SHANKS TRANSFORMATION, EPSILON ALGORITHM AND PADÉ APPROXIMANTS
Comments in the margin, in the order of the argument

1. On the notation: which terms does e_k use?

Let s(0), s(1), s(2), … be a sequence of real or complex numbers. Parentheses carry the index. For any sequence u put

Δu(n) = u(n+1) − u(n), Δ²u = Δ(Δu), Δ³u = Δ(Δ²u),
H(k,u,n) = det[ u(n+i+j) ], i, j = 0, …, k−1, with H(0,u,n) = 1.

The transform e_k(n) is labelled by the first term it uses, so it is built from s(n), …, s(n+2k). A label by the middle term would be N = n+k. The choice matters later: the same number is the Padé approximant [n+k/k] in the first label and [N/k] in the second.

2. On "removing transients": where do the equations come from?

Assume for the moment that

s(n) = S + Σ_l c_l q_l^n, l = 1, …, k,

with distinct q_l, none equal to 0 or 1, and all c_l ≠ 0. Define numbers p_0, …, p_k by the polynomial

p(q) = Π_l (q − q_l)/(1 − q_l) = Σ_i p_i q^i.

It satisfies p(1) = 1 and p(q_l) = 0. Hence, for every m ≥ 0,

Σ_i p_i s(m+i) = S p(1) + Σ_l c_l q_l^m p(q_l) = S.

A fixed weighted mean of k+1 successive terms therefore returns S. Nothing here requires |q_l| < 1: S is the constant part of the sequence, and it is the limit when all |q_l| < 1.

The q_l are unknown in practice, but the weights can be found from the sequence. For an arbitrary sequence, e_k(n) is defined as the number e in the linear system

(1) Σ_i p_i s(n+m+i) = e for m = 0, …, k, and Σ_i p_i = 1.

These are k+2 equations for the k+2 unknowns p_0, …, p_k, e.

3. On the ratio of determinants: two rules for borders of ones

Rule A. Take m rows of u(n+i+j), with i = 0, …, m−1 and j = 0, …, m, and add a last row of ones. The determinant is (−1)^m H(m,Δu,n).
Proof: from right to left, subtract from each column its left neighbour. The last row becomes (1, 0, …, 0), and the other columns then contain Δu(n+i+j′) with j′ = j−1. Expansion along the last row gives the sign (−1)^m. The transposed statement, with a last column of ones, has the same value.

Rule B. Take the (m+1)×(m+1) matrix of u(n+i+j), add a last column of ones and a last row of ones, and put 0 in the corner. The determinant is −H(m,Δ²u,n).
Proof: take the differences of columns and of rows. Both borders become (1, 0, …, 0), and the inner block becomes Δ²u(n+i′+j′). Expansion along the last row gives (−1)^(m+1), and expansion along the last column then gives (−1)^m. Their product is −1.

Now bring e in (1) to the left. Its column is (−1, …, −1, 0), so by Rule B the determinant of the system is +H(k,Δ²s,n). Cramer's rule replaces that column by the right-hand side (0, …, 0, 1), which leaves H(k+1,s,n). Thus, if H(k,Δ²s,n) ≠ 0,

(2) e_k(n) = H(k+1,s,n) / H(k,Δ²s,n).

For k = 1 this reads

e_1(n) = [s(n+2) s(n) − s(n+1)²] / [s(n+2) + s(n) − 2s(n+1)].

4. On exactness: can the denominator vanish?

For the sequence of comment 2,

Δ²s(n+i+j) = Σ_l c_l q_l^n (q_l − 1)² q_l^i q_l^j.

The matrix is a Vandermonde matrix times a diagonal matrix times the transposed Vandermonde matrix. Therefore

H(k,Δ²s,n) = Π_l c_l q_l^n (q_l − 1)² · Π_(l<m) (q_m − q_l)² ≠ 0.

System (1) has one solution, comment 2 has displayed it, and so e_k(n) = S for every n.

With r < k transients formula (2) is 0/0. The matrix in the denominator is then a sum of r matrices of rank one, but has size k. The matrix in the numerator is a sum of r+1 such matrices, but has size k+1. Both determinants vanish. The remedy is to stop at k = r.

5. On the determinant identities: one lemma is enough

Fix N−2 columns K of length N and write D(x,y) = det(K,x,y). For any columns a, b, c, d

(3) D(a,b)D(c,d) − D(a,c)D(b,d) + D(a,d)D(b,c) = 0.

Proof: if the columns K are linearly dependent, every D is zero. Otherwise D(x,y) does not change when a combination of K is added to x or y, so it depends on two remaining coordinates of each vector. It is bilinear and alternating, hence D(x,y) = C(x_1y_2 − x_2y_1) with a constant C. Inserting this in (3) and multiplying out cancels all terms in pairs.

6. On the first Hankel identity

For any sequence u and k ≥ 0,

(4) H(k+1,u,n+1) H(k,Δ²u,n) − H(k+1,u,n) H(k,Δ²u,n+1) = H(k+1,Δu,n) H(k,Δu,n+1).

Proof: use columns of length k+2. Let C_j have the entries u(n+i+j), i = 0, …, k, followed by a 1. Let w = (1, …, 1, 0) and z = (0, …, 0, 1). Take K = (C_1, …, C_k). Moving C_0 to the front of K costs (−1)^k. Rules A and B give

D(C_0,C_(k+1)) = −H(k+1,Δu,n),
D(w,z) = (−1)^k H(k,Δu,n+1),
D(C_0,w) = −(−1)^k H(k,Δ²u,n),
D(C_(k+1),z) = H(k+1,u,n+1),
D(C_0,z) = (−1)^k H(k+1,u,n),
D(C_(k+1),w) = −H(k,Δ²u,n+1).

Insert them in (3) with a = C_0, b = C_(k+1), c = w, d = z. After division by (−1)^k the result is (4).

7. On the second Hankel identity

For any sequence u and k ≥ 0,

(5) H(k+1,Δ²u,n) H(k+1,u,n+1) − H(k,Δ²u,n+1) H(k+2,u,n) = H(k+1,Δu,n) H(k+1,Δu,n+1).

Proof: lengthen the columns by one, so that i runs from 0 to k+1 before the final 1. Lengthen w and z in the same way, and let y = (1, 0, …, 0). Take K = (C_0, …, C_k). Then

D(C_(k+1),w) = −H(k+1,Δ²u,n),
D(y,z) = (−1)^(k+1) H(k+1,u,n+1),
D(C_(k+1),y) = −H(k+1,Δu,n+1),
D(w,z) = (−1)^(k+1) H(k+1,Δu,n),
D(C_(k+1),z) = H(k+2,u,n),
D(w,y) = (−1)^(k+1) H(k,Δ²u,n+1).

In the entries with y, expansion along y strikes out the first row, which raises the starting index from n to n+1. Insert the six values in (3) with a = C_(k+1), b = w, c = y, d = z, and divide by (−1)^(k+1). This is (5).

8. On the epsilon algorithm: what do the odd columns contain?

Wynn's recursion starts from ε(−1,n) = 0 and ε(0,n) = s(n), and continues with

(6) ε(j+1,n) = ε(j−1,n+1) + 1/[ε(j,n+1) − ε(j,n)].

Assume that all H(k,Δs,m) and H(k,Δ²s,m) which occur as denominators below are nonzero. The claim is

(7) ε(2k,n) = H(k+1,s,n)/H(k,Δ²s,n) = e_k(n),
(8) ε(2k+1,n) = H(k,Δ³s,n)/H(k+1,Δs,n).

By (2), the right side of (8) is the reciprocal of e_k applied to the differences Δs, whenever that transform is defined and nonzero. The odd columns are thus auxiliary quantities, not estimates of S.

Start of the induction: (7) gives ε(0,n) = s(n), and (8) gives ε(1,n) = 1/Δs(n), in agreement with (6).

From even to odd, k ≥ 1. Identity (4) with u = s gives

ε(2k,n+1) − ε(2k,n) = H(k+1,Δs,n) H(k,Δs,n+1) / [H(k,Δ²s,n) H(k,Δ²s,n+1)].

Put the difference of the claimed odd entries over a common denominator and use (5) with u = Δs and k replaced by k−1:

H(k,Δ³s,n)/H(k+1,Δs,n) − H(k−1,Δ³s,n+1)/H(k,Δs,n+1)
= H(k,Δ²s,n) H(k,Δ²s,n+1) / [H(k+1,Δs,n) H(k,Δs,n+1)].

The two right sides are reciprocal, so (6) produces (8).

From odd to even, k ≥ 0. Identity (4) with u = Δs gives

ε(2k+1,n+1) − ε(2k+1,n) = −H(k+1,Δ²s,n) H(k,Δ²s,n+1) / [H(k+1,Δs,n) H(k+1,Δs,n+1)].

Identity (5) with u = s gives

e_(k+1)(n) − e_k(n+1) = −H(k+1,Δs,n) H(k+1,Δs,n+1) / [H(k+1,Δ²s,n) H(k,Δ²s,n+1)].

These are again reciprocal, so (6) produces the next even column. The induction is complete.

If the sequence has precisely k transients, column 2k is constant and equal to S. The next step of (6) would divide by zero. This zero reports that the transients have been removed.

9. On Padé approximants: why is the numerator degree n+k?

Let f(g) = Σ_r a_r g^r be a formal power series and s(n) = Σ_(r≤n) a_r g^r its partial sums at a fixed g ≠ 0. Convergence is not assumed. The approximant [L/M] is P/Q with deg P ≤ L, deg Q ≤ M, Q(0) = 1 and

Q(g) f(g) − P(g) = O(g^(L+M+1)).

Take L = n+k, M = k and Q = Σ_i b_i g^i with b_0 = 1. The powers n+k+1 to n+2k must cancel:

(9) Σ_i b_i a_(r−i) = 0 for r = n+k+1, …, n+2k.

The lower powers fix the numerator. Collecting the terms with the same b_i gives

(10) P(g) = Σ_i b_i g^i s(n+k−i).

Assume H(k,Δs,n) ≠ 0 and H(k,Δ²s,n) ≠ 0. Since Δs(m) = a_(m+1) g^(m+1), taking powers of g out of rows and columns shows that H(k,Δs,n) is g^(k(n+k)) times the determinant of the a_(n+1+i+j). Up to the order of columns, this is the coefficient determinant of (9) for b_1, …, b_k. The b_i are therefore unique and independent of the chosen g.

Now subtract neighbouring equations in (1):

Σ_i p_i Δs(n+m+i) = 0 for m = 0, …, k−1, and Σ_i p_i = 1.

Cramer's rule with Rule A gives p_k = (−1)^k H(k,Δs,n)/H(k,Δ²s,n) ≠ 0. Set b_i = p_(k−i)/(p_k g^i). Then b_0 = 1, and inserting Δs(m) = a_(m+1) g^(m+1) turns the difference equations into (9), with r = n+k+1+m. These are the Padé coefficients. Their sum is Q(g) = Σ_i p_(k−i)/p_k = 1/p_k, that is,

(11) Q(g) = (−1)^k H(k,Δ²s,n)/H(k,Δs,n).

Finally (10) and (1), taken at m = 0, give

P(g)/Q(g) = Σ_i p_(k−i) s(n+k−i) = e_k(n).

Together with (7) this is the full result:

(12) e_k(n) = ε(2k,n) = [n+k/k](g).

Both sides use the coefficients a_0 to a_(n+2k). In particular e_k(0) is the diagonal approximant [k/k]. By (11), given H(k,Δs,n) ≠ 0, the vanishing of the Shanks denominator at some g is the vanishing of Q there.

10. On the illustration: coefficients of the quartic oscillator

Take the Hamiltonian p²/2 + x²/2 + g x⁴ in units with ħ = m = ω = 1, and let E(g) be its ground-state energy. Write the formal series E = Σ_r a_r g^r with a_0 = 1/2, and ψ = exp(−x²/2) Σ_r g^r f_r(x). Expand each f_r in Hermite polynomials h_n, with f_0 = h_0 and no h_0 part in f_r for r ≥ 1. The unperturbed operator minus 1/2 multiplies the h_n part by n. Order g^r of the Schrödinger equation is therefore

n [f_r]_n = −[x⁴ f_(r−1)]_n + Σ_(j=1..r) a_j [f_(r−j)]_n.

The part n = 0 gives a_r = [x⁴ f_(r−1)]_0, and the parts n ≥ 1 give f_r after division by n. The action of x⁴ follows from four uses of x h_n = h_(n+1)/2 + n h_(n−1). The result is

a_1 = 0.750
a_2 = −2.625
a_3 = 20.8125
a_4 = −241.28906
a_5 = 3580.9805
a_6 = −63982.813

11. On the illustration: the table at g = 0.1

The partial sums s(0) to s(6) are

0.500000, 0.575000, 0.548750, 0.569562, 0.545434, 0.581243, 0.517261.

Recursion (6) turns them into the even columns

ε(2,n), n = 0 to 4: 0.555556, 0.560359, 0.558388, 0.559849, 0.558284
ε(4,n), n = 0 to 2: 0.558770, 0.559295, 0.559052
ε(6,0): 0.559092

Solving (9) for n = 0 and k = 3 separately gives b_1 = 31.3429, b_2 = 218.760, b_3 = 217.616. The value of P/Q is [3/3] = 0.559092, the same number as ε(6,0), as (12) demands.

For comparison, diagonalise the Hamiltonian in the 30 lowest even oscillator states. The lowest eigenvalue is E_ref = 0.55914633. With 24 even states it changes by less than a relative 10⁻⁸. The deviations from E_ref are

e_1(0) = [1/1]: −0.00359
e_2(0) = [2/2]: −3.76 × 10⁻⁴
e_3(0) = [3/3]: −5.48 × 10⁻⁵

Their magnitudes decrease in this order, and even the first is smaller than the deviation of every one of the seven partial sums.

As g grows, s(5) departs upwards and s(4) and s(6) downwards, while e_1(0) and e_3(0) stay close together and e_3(0) meets the reference value within the resolution of the figure. Plotted are these five estimates of the ground-state energy against g, with the coefficients a_r held fixed; the single point is E_ref at g = 0.1.

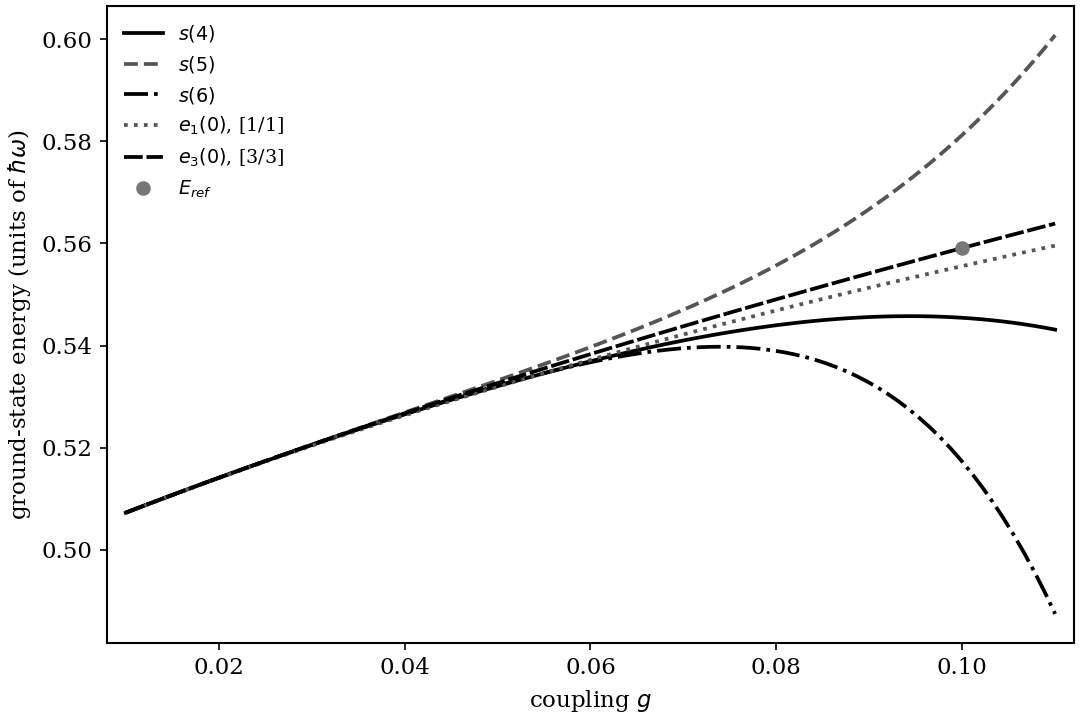

The table also separates e_2 from a repeated e_1. Applying e_1 to the three numbers ε(2,0), ε(2,1), ε(2,2) gives 0.558961, whereas e_2(0) = 0.558770. Both use s(0) to s(4), but the second is the Padé approximant [2/2].